# Can both in-plane stresses be recovered from a photoelastic map of a circular wafer?

**Question**

I have a photoelastic map of a float-zone silicon disc with a free edge. The pattern is axisymmetric, and after calibration it gives me one signed function of radius,

$$Q(r)=\sigma_\theta(r)-\sigma_r(r),$$

the hoop stress minus the radial stress. My profile fits $Q\propto r^4$.

I want $\sigma_r$ and $\sigma_\theta$ separately. That looks like two unknowns and one measurement. Is the difference enough? If it is, what happens at the centre, where the polar equations divide by $r$? I would like to see every step, and then numbers for the $r^4$ profile.

---

**Answer**

Yes. Force balance supplies the second relation, and the free edge fixes the constant of integration. For a disc of radius $R$,

$$\boxed{\;\sigma_r(r)=-\int_r^R\frac{Q(s)}{s}\,ds,\qquad \sigma_\theta(r)=\sigma_r(r)+Q(r)\;}$$

and continuity of the stress at the centre requires $Q(0)=0$. The derivation follows.

## Premises and conventions

Tensile stress is positive. Polar coordinates $(r,\varphi)$ have their origin at the disc centre, and $x=r\cos\varphi$, $y=r\sin\varphi$. The subscript $\theta$ denotes the hoop direction. The premises are:

1. The disc has uniform thickness $h$ and is in plane stress, with stresses that do not vary through the thickness. Its flat faces carry no traction.
2. The disc is in static equilibrium, and no body force acts in its plane.
3. The polar stress components $\sigma_r$, $\sigma_\theta$ and $\tau_{r\theta}$ depend on $r$ alone.
4. The rim is free: $\sigma_r(R)=0$ and $\tau_{r\theta}(R)=0$.
5. The Cartesian stress components are continuous over the whole disc, including its centre.
6. The optical calibration, with the crystal orientation taken into account, has delivered $Q(r)$ with its sign.

## Step 1: the shear stress vanishes

Cut out a concentric disc of radius $r$. The traction on its cylindrical surface has the radial component $\sigma_r$ and the hoop component $\tau_{r\theta}$. The radial component has no moment about the axis. The hoop component acts with lever arm $r$ on the area $2\pi r h$. No other surface or body force contributes to the moment, so equilibrium gives

$$2\pi r^2 h\,\tau_{r\theta}(r)=0 .$$

Hence $\tau_{r\theta}=0$ for every $r>0$. The radial and hoop directions are therefore principal directions in the plane, and $Q$ is the signed difference of the two in-plane principal stresses.

## Step 2: force balance on a half-disc

Now cut out the half-disc of radius $r$ with $y\ge 0$ and add up the forces along $y$.

**Curved surface.** The traction is $\sigma_r(r)$ along the outward radius. Its $y$ component is $\sigma_r(r)\sin\varphi$, and it acts on the area element $h r\,d\varphi$. The force is

$$h r\,\sigma_r(r)\int_0^\pi \sin\varphi\,d\varphi = 2hr\,\sigma_r(r).$$

**Straight cut.** The outward normal points along $-y$, so the $y$ component of the traction is $-\sigma_{yy}$. On the $x$ axis the hoop direction is parallel to the $y$ axis, which makes $\sigma_{yy}=\sigma_\theta(|x|)$. The force is

$$-h\int_{-r}^{r}\sigma_\theta(|x|)\,dx=-2h\int_0^r\sigma_\theta(s)\,ds .$$

The faces and the interior contribute nothing, by premises 1 and 2. The two forces must cancel:

$$r\,\sigma_r(r)=\int_0^r\sigma_\theta(s)\,ds. \tag{1}$$

## Step 3: insert the measured difference

By premise 5, $\sigma_\theta$ is continuous for $r>0$ and bounded near the centre. The right side of (1) can then be differentiated at every $0<r<R$:

$$\frac{d}{dr}\bigl(r\sigma_r\bigr)=\sigma_\theta
\quad\Longrightarrow\quad
\sigma_r+r\frac{d\sigma_r}{dr}=\sigma_\theta .$$

Move $\sigma_r$ to the right and divide by $r$:

$$\frac{d\sigma_r}{dr}=\frac{\sigma_\theta-\sigma_r}{r}=\frac{Q(r)}{r}. \tag{2}$$

The difference of the two stresses is thus $r$ times the slope of one of them. This is why a single measured function is enough: it fixes $\sigma_r$ up to a constant.

## Step 4: integrate inward from the free edge

Integrate (2) from a radius $r>0$ to the rim:

$$\sigma_r(R)-\sigma_r(r)=\int_r^R\frac{Q(s)}{s}\,ds .$$

The free rim sets $\sigma_r(R)=0$, so

$$\sigma_r(r)=-\int_r^R\frac{Q(s)}{s}\,ds. \tag{3}$$

The definition of $Q$ then gives

$$\sigma_\theta(r)=\sigma_r(r)+Q(r)=Q(r)-\int_r^R\frac{Q(s)}{s}\,ds. \tag{4}$$

Three consequences can be read off.

- **The solution is unique.** If two stress fields have the same $Q$, equation (2) says that their radial stresses differ by a constant. Both vanish at the rim, so the constant is zero. By (4) the hoop stresses agree too.
- **The edge condition is essential.** Adding the same constant $p$ to $\sigma_r$ and $\sigma_\theta$ leaves $Q$ unchanged. The optical difference cannot detect such a uniform equibiaxial stress. The free rim excludes it.
- **The recovery works from the outside in.** The stresses at $r$ depend on $Q$ between $r$ and $R$. A gap in the map near the centre does not affect the stresses recovered outside the gap.

## Step 5: what happens at the centre

Along the positive $x$ axis, the radial direction is $x$. Along the positive $y$ axis, the hoop direction is parallel to $x$. Therefore

$$\sigma_{xx}(r,0)=\sigma_r(r),\qquad \sigma_{xx}(0,r)=\sigma_\theta(r),$$

where the arguments are Cartesian coordinates. As $r\to0$, both points approach the centre. Continuity of $\sigma_{xx}$ gives both expressions the same limit, and hence

$$Q(0)=\lim_{r\to0}\bigl[\sigma_\theta(r)-\sigma_r(r)\bigr]=0 .$$

The integral in (3) also converges as $r\to0$, because it equals $-\sigma_r(r)$ and $\sigma_r$ has a finite limit. The common stress at the centre is

$$\sigma_r(0)=\sigma_\theta(0)=-\int_0^R\frac{Q(s)}{s}\,ds. \tag{5}$$

When you choose a fitting function, $Q(0)=0$ is necessary but does not by itself guarantee a finite result. Take

$$Q(s)=\frac{q}{1+\ln(R/s)},\qquad q>0 .$$

It tends to zero at the centre. With $u=1+\ln(R/s)$ and $du=-ds/s$,

$$\int_r^R\frac{Q(s)}{s}\,ds=q\int_1^{1+\ln(R/r)}\frac{du}{u}=q\ln\!\left[1+\ln\frac Rr\right],$$

which grows without bound as $r\to0$. A sufficient condition is $|Q(s)|\le A(s/R)^m$ with constants $A>0$ and $m>0$, since then

$$\int_0^R\frac{|Q(s)|}{s}\,ds\le\frac{A}{R^m}\int_0^R s^{m-1}\,ds=\frac Am .$$

Your $r^4$ profile satisfies this condition with $m=4$.

## Step 6: the recovered field is in equilibrium

The argument also runs backwards. Let $Q$ be continuous with $Q(0)=0$, and let the integral in (5) converge. Define the stresses by (3) and (4), with zero shear. Differentiating (3) with respect to its lower limit returns $d\sigma_r/dr=Q/r$, which is the radial equilibrium equation

$$\frac{d\sigma_r}{dr}+\frac{\sigma_r-\sigma_\theta}{r}=0 .$$

The hoop equilibrium equation holds because the shear is zero and nothing depends on $\varphi$. The rim is free because the integral vanishes at $r=R$. At the centre, $\sigma_r$ and $\sigma_\theta$ share a finite limit, so the Cartesian components are continuous there.

No relation between stress and strain has entered. The recovery therefore needs neither the elastic constants nor the origin of the stress. The material enters through the optical calibration in premise 6.

## A zero offset in the map

Suppose the map contains a constant error $\epsilon$, so that $Q_{\rm m}(r)=Q(r)+\epsilon$. Insert this into (3):

$$\sigma_{r,\rm m}(r)=\sigma_r(r)-\epsilon\int_r^R\frac{ds}{s}
=\sigma_r(r)-\epsilon\ln\frac Rr .$$

The error in the radial stress grows without bound towards the centre. The condition $Q(0)=0$ identifies the offset, because $Q_{\rm m}(0)=\epsilon$. For an error of this constant form, subtracting the central reading from the whole map restores $Q$.

## The $r^4$ profile

Write $\rho=r/R$ and let $Q_R$ be the value of $Q$ at the rim:

$$Q(r)=Q_R\,\rho^4 .$$

Since $\sigma_r(R)=0$, the constant $Q_R$ is also the hoop stress at the rim. Equation (3) becomes

$$\sigma_r=-\frac{Q_R}{R^4}\int_r^R s^3\,ds
=-\frac{Q_R}{R^4}\,\frac{R^4-r^4}{4}
=-\frac{Q_R}{4}\bigl(1-\rho^4\bigr), \tag{6}$$

and adding $Q$ gives

$$\sigma_\theta=-\frac{Q_R}{4}\bigl(1-\rho^4\bigr)+Q_R\rho^4
=\frac{Q_R}{4}\bigl(5\rho^4-1\bigr). \tag{7}$$

At the centre both stresses equal $-Q_R/4$. For $Q_R>0$ the radial stress is compressive everywhere inside the rim. The hoop stress increases with $r$ and changes from compression to tension where $5\rho^4=1$, that is, at

$$r_0=5^{-1/4}R. \tag{8}$$

**Check by hoop balance.** Setting $r=R$ in (1) shows that the hoop stress integrates to zero along a radius. Equation (7) complies:

$$\int_0^R\sigma_\theta\,dr=\frac{Q_RR}{4}\int_0^1(5\rho^4-1)\,d\rho=\frac{Q_RR}{4}(1-1)=0 .$$

**Check in Cartesian coordinates.** This test does not divide by $r$. Let $X=x/R$ and $Y=y/R$, so that $\rho^2=X^2+Y^2$. Rotating the principal stresses to the Cartesian axes gives

$$\sigma_{xx}=\sigma_r+Q\sin^2\varphi
=-\frac{Q_R}{4}\bigl[1-(X^2+Y^2)^2\bigr]+Q_R(X^2+Y^2)Y^2,$$

$$\sigma_{xy}=-Q\sin\varphi\cos\varphi=-Q_R(X^2+Y^2)XY .$$

These are polynomials, so they are smooth at the centre. Their derivatives are

$$\frac{\partial\sigma_{xx}}{\partial X}=Q_R(X^3+3XY^2),\qquad
\frac{\partial\sigma_{xy}}{\partial Y}=-Q_R(X^3+3XY^2).$$

The sum is zero, as equilibrium along $x$ demands. Exchanging $X$ and $Y$ gives the balance along $y$. A wrong sign in (3) would spoil this cancellation.

## Numerical illustration

Take a model float-zone disc with radius $R=$ 50 mm and a stipulated rim reading $Q_R=$ 2 MPa. The profile is $Q=Q_R(r/R)^4$.

At $r=$ 30 mm, the ratio $\rho^4$ is 0.1296. The measured difference there is 0.2592 MPa. Equation (6) gives a radial stress of -0.4352 MPa, and adding the difference gives a hoop stress of -0.1760 MPa. The same steps at the other radii give:

| $r$ (mm) | $Q$ (MPa) | $\sigma_r$ (MPa) | $\sigma_\theta$ (MPa) |
|---:|---:|---:|---:|
| 0 | 0 | -0.5000 | -0.5000 |
| 10 | 0.0032 | -0.4992 | -0.4960 |
| 20 | 0.0512 | -0.4872 | -0.4360 |
| 30 | 0.2592 | -0.4352 | -0.1760 |
| 40 | 0.8192 | -0.2952 | 0.5240 |
| 50 | 2.0000 | 0 | 2.0000 |

By (8), the hoop stress changes sign at $r_0=$ 33.4 mm, between the rows for 30 mm and 40 mm. The centre of this disc, where the optical difference is zero, carries an equibiaxial compression of magnitude 0.500 MPa.

How does the single measured difference split into two stresses across the disc? The plot shows $Q$, $\sigma_r$ and $\sigma_\theta$ against $r$ for the $r^4$ profile, with $R=$ 50 mm and $Q_R=$ 2 MPa. The two stresses start from the same compression at the centre and separate towards the rim, where $\sigma_r$ rises to zero while $\sigma_\theta$, having changed sign at $r_0$, meets the curve of $Q$.

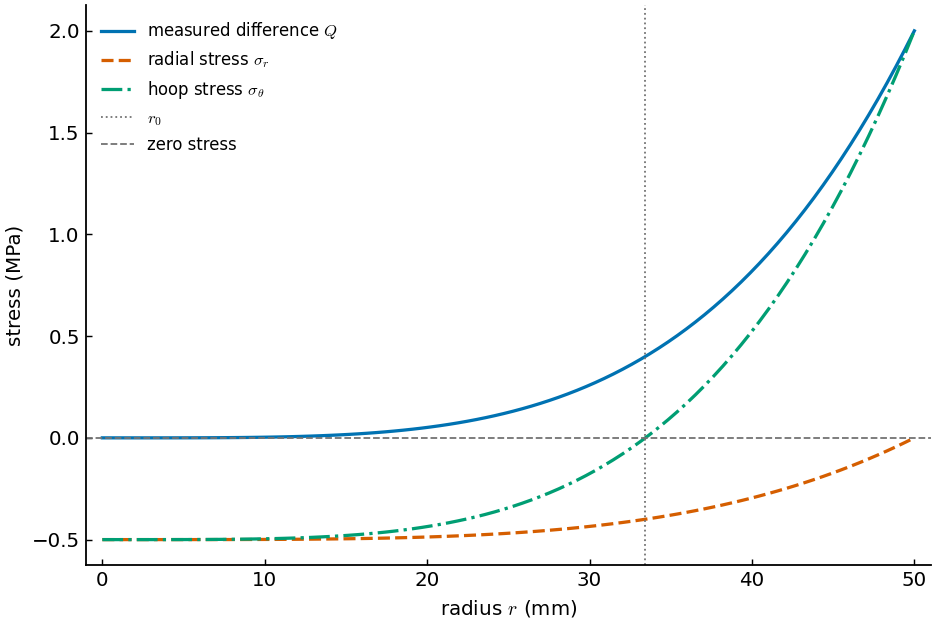

